Appendix. Response of stress relaxation in an oxide with Eyring viscosity

Model

A steam oxide on Si at 950 °C carries a uniform shear stress s₀ = 0.5 GPa at t = 0. Thereafter its total engineering shear strain γ and absolute temperature T stay fixed. We treat it as a Maxwell body,

dγ/dt = (1/G) ds/dt + s/η,  η = η₀ y/sinh y,  y = sV/(2kT),

with k Boltzmann's constant. We assume a shear modulus G = 30 GPa, an activation volume V = 0.3 nm³ and a low-stress viscosity η₀ = 10¹⁴ Pa s, all constant in time. We take G and V independent of temperature and η₀ ∝ exp(E/kT), with an assumed E = 2.5 eV. All results belong to this model.

Question

Let tₕ be the time to halve the stress and t₁ the time to reach s₁ = 0.1 GPa. How do they respond if, one at a time, (a) s₀ doubles, (b) V doubles, (c) G doubles, or (d) T rises by 50 K?

Relaxation law

Setting dγ/dt = 0 gives dy/dt = −(sinh y)/τ, with τ = η₀/G. Since the derivative of ln tanh(y/2) is 1/sinh y,

tanh(y/2) = tanh(y₀/2) exp(−t/τ).  (1)

Here y₀ and y₁ denote y at s₀ and s₁. Integrating from s₁ to s₀,

t₁ = (1/G) ∫ η ds/s = τ ln[tanh(y₀/2)/tanh(y₁/2)].  (2)

Replacing y₁ by y₀/2 and using tanh 2a/tanh a = 1 + sech 2a gives

tₕ = τ ln[1 + sech(y₀/2)],  (3)

which for large y₀ becomes

tₕ ≈ 2τ exp(−y₀/2).  (4)

The reference state has y₀ = 4.44, y₁ = 0.888, τ = 55.6 min, tₕ = 10.8 min and t₁ = 47.3 min.

Predictions by reasoning

(a) Higher stress lowers the viscosity, so tₕ falls; Eq. (4) suggests a factor exp(−y₀/2) = 0.109. In contrast, t₁ grows by the time spent between 2s₀ and s₀. Because tanh is below 1, this delay is less than τ ln coth(y₀/2), so t₁ grows by a factor below 1.0277.

(b) Equation (3) contains s₀ and V as a product, so tₕ responds as in (a). Doubling V multiplies the viscosity at each stress by sech y. By Eq. (2), t₁ falls by a factor between sech y₀ = 0.0236 and sech y₁ = 0.704.

(c) At the same initial stress, a doubled modulus leaves half as much elastic strain to be converted into flow. Both τ and the two times halve.

(d) Heating to T′ multiplies τ by r = exp[(E/k)(1/T′ − 1/T)] = 0.394. It also lowers y₀ to y₀′ = y₀T/T′, which weakens the stress softening. The slope of ln(y/sinh y) is 1/y − coth y, which lies between −1 and 0. Both times therefore change by factors between r and r exp(y₀ − y₀′) = 0.469, so both fall. Equation (4) gives an apparent activation energy E − s₀V/4 = 2.27 eV and a factor 0.430 for tₕ.

Calculation

Equations (2) and (3) give these ratios of new to reference times:

(a) s₀ doubled: tₕ ratio 0.120, t₁ ratio 1.0274
(b) V doubled: tₕ ratio 0.120, t₁ ratio 0.401
(c) G doubled: tₕ ratio 0.500, t₁ ratio 0.500
(d) T raised: tₕ ratio 0.425, t₁ ratio 0.408

Every predicted sign and bound is met. Equation (4) underestimates the tₕ ratio by 9.4% in (a) and (b), and overestimates it by 1.0% in (d). Doubling the initial stress and doubling the activation volume give the same half-time but move t₁ in opposite directions.

The stress that starts from 2s₀ drops quickly, then runs just above the reference curve and reaches s₁ only slightly later, whereas doubling V, doubling G or heating by 50 K brings the stress to s₁ in half the reference time or less. The curves show s(t) from Eq. (1) on a logarithmic scale, for the reference state (950 °C, s₀ = 0.5 GPa, V = 0.3 nm³, G = 30 GPa) and for the changes (a) to (d) made one at a time. Each crosses the horizontal line s₁ = 0.1 GPa at its own t₁, and the vertical line marks the reference value of 47.3 min.

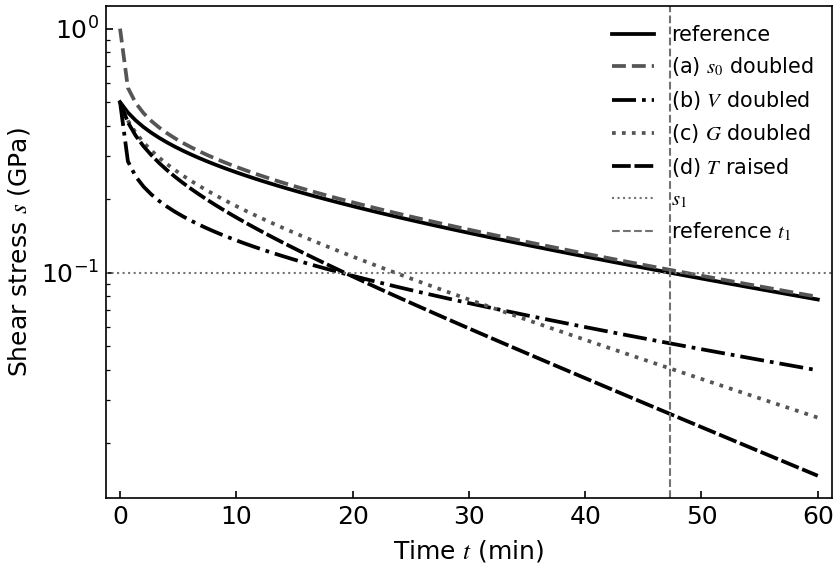

